# Phonons and stacking faults in a model cobalt line: a lower bound on the total resistivity

In the model metal line treated here, adding the phonon resistivity and the stacking-fault resistivity gives a lower bound on the total resistivity. This problem derives the bound from Kohler's variational principle, calculates how far the total lies above it, and shows what the difference does to a fault spacing inferred from a resistivity reading.

## Problem

A model metal line stands in for cobalt with phonon and stacking-fault scattering. Its results belong to the model, not to cobalt as a material. The premises are:

- The conduction electrons fill a spherical Fermi surface of radius $k_F$, with the same speed $v_F$ everywhere on it. Both spin directions behave alike. The electrons are degenerate, so that transport is evaluated at the Fermi energy.
- Phonon scattering is treated as elastic. It sends an electron to every point of the Fermi surface with equal probability, at the rate $1/\tau$. The phonon mean free path is $\ell=v_F\tau$.
- The stacking faults are parallel planes normal to the $z$ axis, with mean spacing $d$. At each encounter a plane reflects an electron specularly, $k_z\to-k_z$, with a probability $R$ that does not depend on direction. Encounters count as independent events.
- The current flows along $z$, through the fault planes. Scattering at the outer surfaces of the line is left out of the model.

| Quantity | Value | Status |
|---|---|---|
| Fermi wave number $k_F$ | 10 nm⁻¹ | assumed |
| Phonon mean free path $\ell$ | 15 nm | assumed |
| Reflection probability $R$ | 0.2 | assumed |
| Fault spacing $d$, line A | 2 nm | given |
| Total resistivity, line B | 200 nΩ m | given |

Line B has the same $k_F$, $\ell$ and $R$ as line A, but an unknown fault spacing. For conversion, 10 nΩ m = 1 µΩ cm.

**(a)** Find the resistivity of line A with phonons alone and with faults alone.

**(b)** Derive a lower and an upper bound on its total resistivity, and evaluate them.

**(c)** Calculate the total resistivity of line A and its excess over the sum of the two parts.

**(d)** Find the fault spacing of line B, first by subtracting the phonon resistivity and then from the full solution.

## Solution

### Step 1: From the Boltzmann equation to a resistivity

Let the electron charge be $-e$ and the field $E$ point along $z$. Write the distribution as

$$f=f_0+\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\phi ,$$

where $f_0$ is the equilibrium distribution and $\phi$ is an energy. Define the collision operator $P$ by

$$\left(\frac{\partial f}{\partial t}\right)_{\rm coll}=-\left(-\frac{\partial f_0}{\partial\varepsilon}\right)P\phi .$$

In the steady state, the linearised Boltzmann equation then reads $P\phi=-eE\,v_z$. Setting $\phi=-eE\,\psi$ removes the field:

$$P\psi=v_z .$$

Since $P$ is a rate and $v_z$ a velocity, $\psi$ is a length. Next define the inner product

$$\langle a,b\rangle=2\int\frac{d^3k}{(2\pi)^3}\left(-\frac{\partial f_0}{\partial\varepsilon}\right)a\,b ,$$

in which the factor 2 counts the spins. The current density is $j=-e\langle v_z,\phi\rangle=e^2E\,\langle v_z,\psi\rangle$, so

$$\rho=\frac{1}{e^2\langle v_z,\psi\rangle}.$$

### Step 2: The two collision operators

Let $\mu=v_z/v_F$ be the cosine of the angle between the velocity and the $z$ axis. The driving term $v_z=v_F\mu$ is odd in $\mu$ and does not depend on the azimuth. Both collision operators preserve these two properties, so the solution can be sought among functions $\chi(\mu)$ with $\chi(-\mu)=-\chi(\mu)$.

**Phonons.** Electrons leave a state at the rate $1/\tau$ and are replaced by an average over the Fermi surface:

$$P_1\chi=\frac{\chi-\bar\chi}{\tau}=\frac{\chi}{\tau},$$

because the average $\bar\chi$ of an odd function is zero.

**Stacking faults.** An electron meets fault planes at the rate $v_F|\mu|/d$ and is reflected at the rate $w=Rv_F|\mu|/d$. Reflection removes electrons from $\mu$ and brings in others from $-\mu$ at the same rate:

$$P_2\chi=w\,[\chi(\mu)-\chi(-\mu)]=\frac{2Rv_F|\mu|}{d}\,\chi .$$

The factor 2 expresses that a reflection reverses the $z$ velocity instead of averaging it to zero.

On the odd functions both operators multiply by a rate that is positive except, for $P_2$, at the single value $\mu=0$. They are therefore symmetric, $\langle a,Pb\rangle=\langle Pa,b\rangle$, and positive, $\langle\chi,P\chi\rangle>0$ for every nonzero $\chi$.

One dimensionless number compares the two mechanisms:

$$s=\frac{2R\ell}{d},\qquad P_1+P_2=\frac{1+s|\mu|}{\tau}.$$

For line A, $s$ = 2 × 0.2 × 15 nm / 2 nm = 3.

### Step 3: Each mechanism alone

For degenerate electrons, $-\partial f_0/\partial\varepsilon$ acts as a delta function at the Fermi energy. For two odd functions of $\mu$ the inner product becomes

$$\langle a,b\rangle=D\int_0^1 a\,b\,d\mu,\qquad D=\frac{k_F^2}{\pi^2\hbar v_F},$$

where $D$ is the density of states per volume for both spins.

With phonons alone, $P_1\psi_1=v_F\mu$ gives $\psi_1=\ell\mu$. The integral of $\mu^2$ from 0 to 1 is $1/3$, hence

$$\rho_{\rm ph}=\frac{3\pi^2\hbar}{e^2k_F^2\,\ell}.$$

With faults alone, $P_2\psi_2=v_F\mu$ gives $\psi_2=(d/2R)\,\mathrm{sgn}\,\mu$. The integral of $\mu$ from 0 to 1 is $1/2$, hence

$$\rho_{\rm sf}=\frac{4\pi^2\hbar R}{e^2k_F^2\,d}=\frac{2s}{3}\,\rho_{\rm ph}.$$

The units follow from $e^2/\hbar$, which is a conductance of 2.43 × 10⁻⁴ Ω⁻¹. The product $k_F^2\ell$ is an inverse length, here 1500 nm⁻¹. Their product is a conductivity in Ω⁻¹ m⁻¹ after conversion of nanometres to metres, and its inverse is a resistivity in Ω m.

**Answer to (a).** The phonon resistivity is $\rho_{\rm ph}$ = 81.1 nΩ m, and the fault resistivity of line A is $\rho_{\rm sf}$ = 162 nΩ m.

### Step 4: Kohler's variational principle

Take a symmetric positive operator $P$ with solution $\psi$ of $P\psi=v_z$. For a trial function $\chi$ with $\langle v_z,\chi\rangle\neq0$, define

$$\rho[\chi;P]=\frac{\langle\chi,P\chi\rangle}{e^2\langle v_z,\chi\rangle^2}.$$

Symmetry gives $\langle v_z,\chi\rangle=\langle P\psi,\chi\rangle=\langle\psi,P\chi\rangle$. Because $P$ is positive, $\langle a,Pb\rangle$ is itself an inner product, and the Cauchy–Schwarz inequality applies to it:

$$\langle v_z,\chi\rangle^2\le\langle\psi,P\psi\rangle\,\langle\chi,P\chi\rangle=\langle v_z,\psi\rangle\,\langle\chi,P\chi\rangle .$$

Division by $e^2\langle v_z,\psi\rangle\langle v_z,\chi\rangle^2$ yields

$$\rho[\chi;P]\ge\frac{1}{e^2\langle v_z,\psi\rangle}=\rho(P).$$

Equality holds exactly when $\chi$ is a multiple of $\psi$. Every trial function thus gives an upper bound on the resistivity, and the solution of the Boltzmann equation gives the minimum.

### Step 5: The lower bound for two mechanisms

Let $\psi_{12}$ solve the equation with both mechanisms present. The numerator of $\rho[\chi;P]$ is linear in $P$, while its denominator does not contain $P$. Therefore

$$\rho(P_1+P_2)=\rho[\psi_{12};P_1]+\rho[\psi_{12};P_2]\ge\rho(P_1)+\rho(P_2).$$

The inequality follows because $\psi_{12}$ is a trial function for each mechanism, and neither term can fall below its own minimum.

Equality requires $\psi_{12}$ to be proportional to both $\psi_1$ and $\psi_2$, so these two must be proportional to each other. Conversely, if they are proportional, using $\psi_1$ as the trial function for $P_1+P_2$ gives $\rho(P_1+P_2)\le\rho(P_1)+\rho(P_2)$. Together with the lower bound this forces equality. Matthiessen's rule, the statement that the two resistivities add, thus holds exactly when both mechanisms share the same optimal distribution up to scale.

In the present model $\psi_1\propto\mu$ and $\psi_2\propto\mathrm{sgn}\,\mu$. These are not proportional, so the total is strictly larger than the sum.

### Step 6: Upper bounds from two trial functions

With $P_1+P_2=(1+s|\mu|)/\tau$, the variational expression becomes

$$\frac{\rho[\chi;P_1+P_2]}{\rho_{\rm ph}}=\frac{\int_0^1\chi^2(1+s\mu)\,d\mu}{3\left(\int_0^1\mu\chi\,d\mu\right)^2}.$$

The optimal distributions of the separate mechanisms serve as trial functions:

| Trial function for $\mu>0$ | Upper bound on $\rho/\rho_{\rm ph}$ | Line A |
|---|---|---|
| $\chi=\mu$ (phonon optimum) | $1+3s/4$ | 3.25 |
| $\chi=1$ (fault optimum) | $4/3+2s/3$ | 3.33 |

The two bounds cross at $s=4$. Line A lies below this value, so the first bound is the tighter one:

$$\rho_{\rm ph}\left(1+\frac{2s}{3}\right)<\rho<\rho_{\rm ph}\left(1+\frac{3s}{4}\right).$$

**Answer to (b).** The total resistivity of line A lies between 243 nΩ m and 264 nΩ m.

Subtracting $\rho_{\rm ph}+\rho_{\rm sf}$ from the second upper bound leaves $\rho_{\rm ph}/3$. In this model the excess over Matthiessen's sum is therefore below one third of the phonon resistivity, whatever the fault spacing.

### Step 7: The total resistivity

The equation $(P_1+P_2)\psi_{12}=v_F\mu$ has the solution

$$\psi_{12}=\frac{\ell\mu}{1+s|\mu|}.$$

The resistivity requires the integral

$$J(s)=\int_0^1\frac{\mu^2}{1+s\mu}\,d\mu .$$

Polynomial division splits the integrand into

$$\frac{\mu^2}{1+s\mu}=\frac{\mu}{s}-\frac{1}{s^2}+\frac{1}{s^2(1+s\mu)},$$

and integration term by term gives

$$J(s)=\frac{1}{2s}-\frac{1}{s^2}+\frac{\ln(1+s)}{s^3},\qquad \rho=\frac{\rho_{\rm ph}}{3J(s)}.$$

For line A, $3J$ = 0.3207. Dividing 81.1 nΩ m by this number gives the total.

**Answer to (c).** The total resistivity is $\rho$ = 253 nΩ m. It exceeds the sum of the separate resistivities by 9.58 nΩ m, which is 3.94 % of that sum.

The excess over Matthiessen's sum grows ever more slowly as $s$ increases, and it stays below both upper bounds. It is plotted in units of $\rho_{\rm ph}$, so that it depends on $s=2R\ell/d$ alone, together with the bounds from the two trial functions of Step 6, which cross at $s=4$. The vertical line marks line A at $s$ = 3.

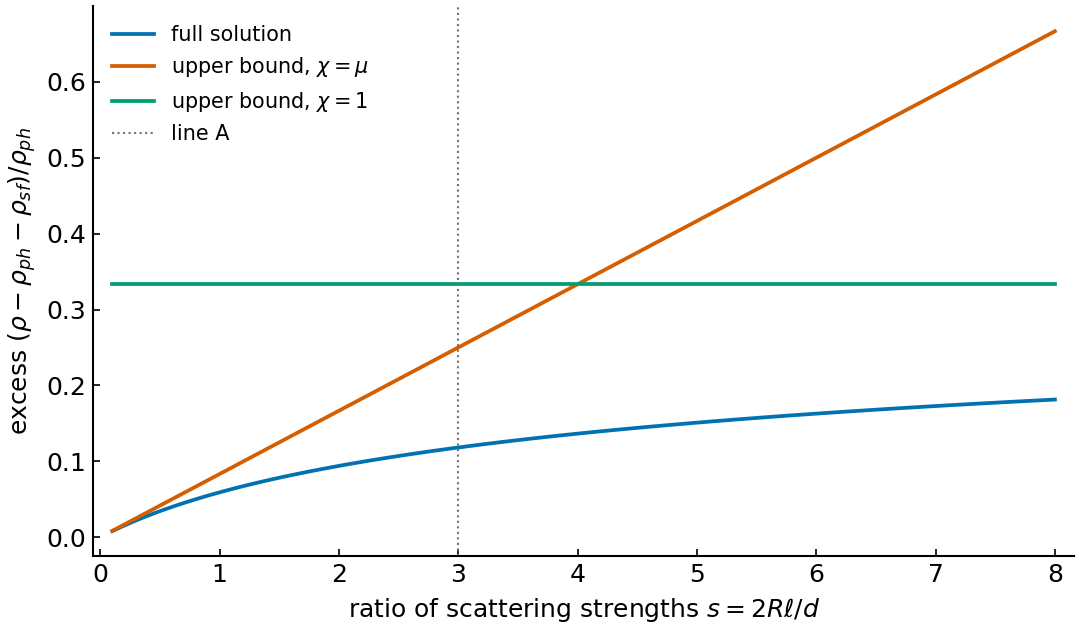

The decomposition in Step 5 shows where the excess arises. Evaluated with the common distribution $\psi_{12}$, the two terms are:

| Mechanism | Alone (nΩ m) | Within the total (nΩ m) |
|---|---|---|
| Phonons | 81.1 | 85.6 |
| Stacking faults | 162 | 167 |
| Sum | 243 | 253 |

Both terms rise. The distribution $\psi_{12}$ minimises their sum, but it is the optimum of neither mechanism by itself.

### Step 8: Fault spacing from a resistivity reading

Let $r=\rho/\rho_{\rm ph}$ be the reduced resistivity of line B. From 200 nΩ m and 81.1 nΩ m, $r$ = 2.47.

**By subtraction.** Assigning all of $\rho-\rho_{\rm ph}$ to $\rho_{\rm sf}$ means setting $r-1=2s/3$. With $s=2R\ell/d$, the resulting spacing is

$$d_{\rm M}=\frac{4R\ell}{3(r-1)}.$$

For line B this is 2.73 nm.

**From the bounds.** The bounds of Step 6 hold for any $s>0$, although the upper one is the tighter choice only for $s<4$. Solved for $s$, they give

$$\frac{4(r-1)}{3}<s<\frac{3(r-1)}{2},$$

and therefore

$$d_{\rm M}<d<\frac{3R\ell}{2(r-1)}=\frac{9}{8}\,d_{\rm M}.$$

The spacing of line B lies between 2.73 nm and 3.07 nm.

**From the full solution.** The equation to solve is $1/[3J(s)]=r$. The integrand of $J$ decreases as $s$ grows, so the left side increases with $s$ and there is one root. Numerically $s$ = 2.06, and $d=2R\ell/s$ follows.

**Answer to (d).** Subtraction gives a fault spacing of 2.73 nm. The full solution gives 2.92 nm.

Subtraction makes the faults appear too closely spaced, because it assigns the excess over Matthiessen's sum to the faults. The number of faults per length is $1/d$, so subtraction overestimates it by a factor $d/d_{\rm M}$. Under the premises of this model that factor lies between 1 and $9/8$ for every reading with $r>1$.